## Appendix: Inferring two-particle correlation from exchange energies of stretched H₂ and Li⁺

### Density-matrix form

Monomer A is H₂ and monomer B is Li⁺. Formulas are in atomic units, and all wavefunctions are real, normalised and antisymmetric within each monomer. A coordinate includes spin, and integrals include spin sums. The density matrices are

$$\rho_A(1|1')=N_A\int\Psi_A(1,2,\dots)\Psi_A(1',2,\dots)\,d2\cdots,$$

$$\Gamma_A(12|1'2')=N_A(N_A-1)\int\Psi_A(1,2,3,\dots)\Psi_A(1',2',3,\dots)\,d3\cdots,$$

and likewise for B. Let $\Psi_0=\Psi_A\Psi_B$, let $\langle\cdot\rangle$ be its expectation value, and let $P=-\sum_{i\in A,\,j\in B}P_{ij}$ collect the single exchanges with their sign. The first-order energy is defined as $\langle V\mathcal A\rangle/\langle\mathcal A\rangle$ with $\mathcal A\propto1+P+\dots$. Keeping single exchanges and expanding the denominator to the same order gives the $S^2$ approximation

$$E_{\rm exch}=\langle VP\rangle-\langle V\rangle\langle P\rangle,\qquad \langle P\rangle=-\int\rho_A(1|2)\rho_B(2|1)\,d1\,d2 .$$

The interaction is a sum over pairs $i\in A$, $j\in B$ of

$$v(1,2)=\frac1{r_{12}}+\frac{v_B(1)}{N_B}+\frac{v_A(2)}{N_A}+\frac{V_0}{N_AN_B},$$

where $v_A,v_B$ are the nuclear attractions and $V_0$ is the repulsion between the nuclei of A and those of B. An exchange can involve both electrons of $v$, one of them, or neither. Hence $\langle VP\rangle=\int v(1,2)\rho_{\rm int}(1,2)\,d1\,d2$ with

$$\begin{aligned}\rho_{\rm int}(1,2)=&-\rho_A(2|1)\rho_B(1|2)-\int\rho_A(4|1)\Gamma_B(21|24)\,d4\\&-\int\Gamma_A(12|13)\rho_B(3|2)\,d3-\int\Gamma_A(14|13)\Gamma_B(23|24)\,d3\,d4 .\end{aligned}$$

### The model and its data

Li⁺ lies on the mirror plane that bisects the H–H axis. It is described by $s(3)s(4)$ times a singlet spin function, with $s$ even under the reflection. H₂ has orthonormal orbitals $g$ (even) and $u$ (odd), and the singlet function

$$\Phi_\tau(1,2)=\sqrt{1-p}\,g(1)g(2)+\tau\sqrt p\,u(1)u(2),\qquad \tau=\pm1,\quad 0<p<1 .$$

The unknowns are the weight $p$, the overlap $S=\langle g|s\rangle>0$, and the repulsion integral

$$X=\int\!\!\int g(1)u(1)\,\frac1{r_{12}}\,u(2)s(2)\,d^3r_1\,d^3r_2 .$$

The following values are made for this exercise, in the form in which a calculation with fixed orbitals and geometry would yield them.

| Quantity | Value | Rounding step |
|---|---|---|
| $a=-\langle P\rangle$ for $p=0$ | 0.00512 | 0.00001 |
| $b=-\langle P\rangle$ for the actual $p$ | 0.00407 | 0.00001 |
| $E_-$, exchange energy for $\tau=-1$ | 97.18 meV | 0.01 meV |
| $E_+$, exchange energy for $\tau=+1$ | 96.31 meV | 0.01 meV |

### Inversion

In a product of two singlets $\langle\mathbf s_1\cdot\mathbf s_3\rangle=0$, so the spin exchange $\tfrac12(1+4\,\mathbf s_1\cdot\mathbf s_3)$ averages to $\tfrac12$. The four equivalent exchanges therefore give $-2$ times one spatial exchange. Since $\langle u|s\rangle=0$ by reflection,

$$\langle P\rangle=-2(1-p)S^2,\qquad S=\sqrt{a/2},\qquad p=1-\frac ba .$$

The spin-summed $\rho_A$ is $2(1-p)\,gg+2p\,uu$ for either $\tau$. Thus $\langle V\rangle$, $\langle P\rangle$ and the two terms of $\rho_{\rm int}$ that contain $\rho_A$ do not depend on $\tau$. In the $\Gamma_A\Gamma_B$ term both exchanged positions of A are projected on $s$, which selects $gg$ with weight $1-p$. The $\Gamma_A\rho_B$ term remains:

$$-2\int\Phi_\tau(1,2)s(3)\,v(2,3)\,\Phi_\tau(3,2)s(1)\,d^3r_1d^3r_2d^3r_3 .$$

Integration over electron 1 leaves $\sqrt{1-p}\,S\,g(2)$ from the left function. The $uu$ part of the right function then contributes $-2\tau\sqrt{p(1-p)}\,S X$. The one-electron and constant parts of $v$ drop out because $\langle g|u\rangle=\langle s|u\rangle=0$. With $\Delta=E_--E_+$,

$$\Delta=4\sqrt{p(1-p)}\,S X,\qquad X=\frac\Delta4\sqrt{\frac{2a}{b(a-b)}} .$$

### Errors

Rounding errors are taken as independent and uniform over one step $\delta$, so each standard deviation is $\sigma=\delta/\sqrt{12}$. To first order,

$$\sigma_S=\frac{\sigma_P}{4S},\qquad \sigma_p=\frac{\sigma_P}{a}\sqrt{1+(1-p)^2} .$$

For $X$, the logarithmic derivatives are

$$\frac{\partial\ln X}{\partial a}=-\frac{b}{2a(a-b)}=-\frac{1-p}{2pa},\qquad \frac{\partial\ln X}{\partial b}=\frac{2b-a}{2b(a-b)}=\frac{1-2p}{2p(1-p)a} .$$

Both energies enter $\Delta$ with the same variance $\sigma_E^2$, hence

$$\left(\frac{\sigma_X}{X}\right)^2=\frac{2\sigma_E^2}{\Delta^2}+\frac{\sigma_P^2}{4a^2p^2}\left[(1-p)^2+\frac{(1-2p)^2}{(1-p)^2}\right].$$

### Result

| Parameter | Inferred value | Standard deviation |
|---|---|---|
| $S$ | 0.05060 | 1.4 × 10⁻⁵ |
| $p$ | 0.2051 | 7.2 × 10⁻⁴ |
| $X$ | 10.65 meV | 0.052 meV |

The relative error of $X$ is 0.47 % from the energies and 0.15 % from the overlaps, so the energies dominate it. The two H₂ functions share $\rho_A$ but differ in exchange energy by 0.87 meV. With $\rho_A$ and the Li⁺ function fixed, this difference comes from $\Gamma_A$.

The error of $X$ from the energies is compared with that from the overlaps as $p$ varies, with $a$ = 0.00512, $X$ = 10.65 meV and the rounding steps held fixed. The overlaps dominate at small $p$, and the two curves cross at $p$ = 0.039. The inferred $p$ lies above the crossing, where the energies dominate.

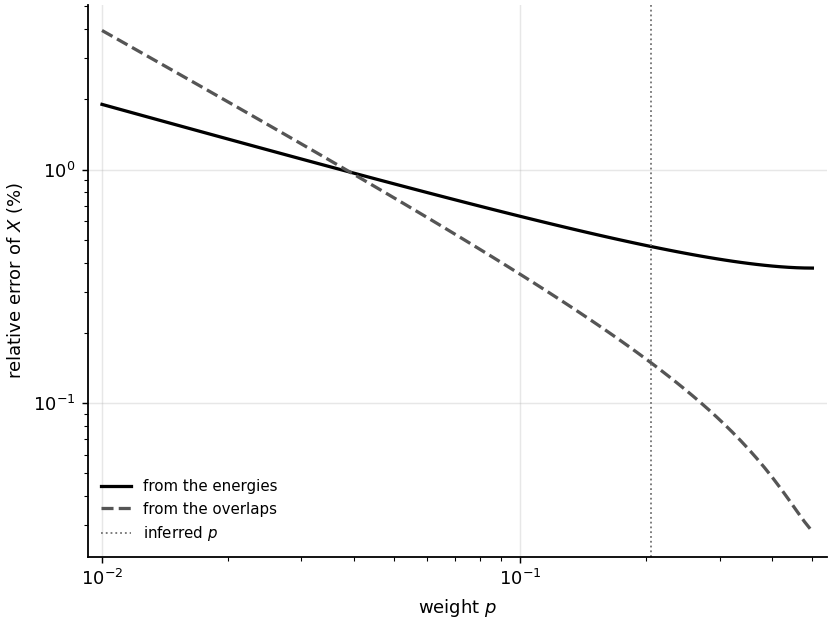

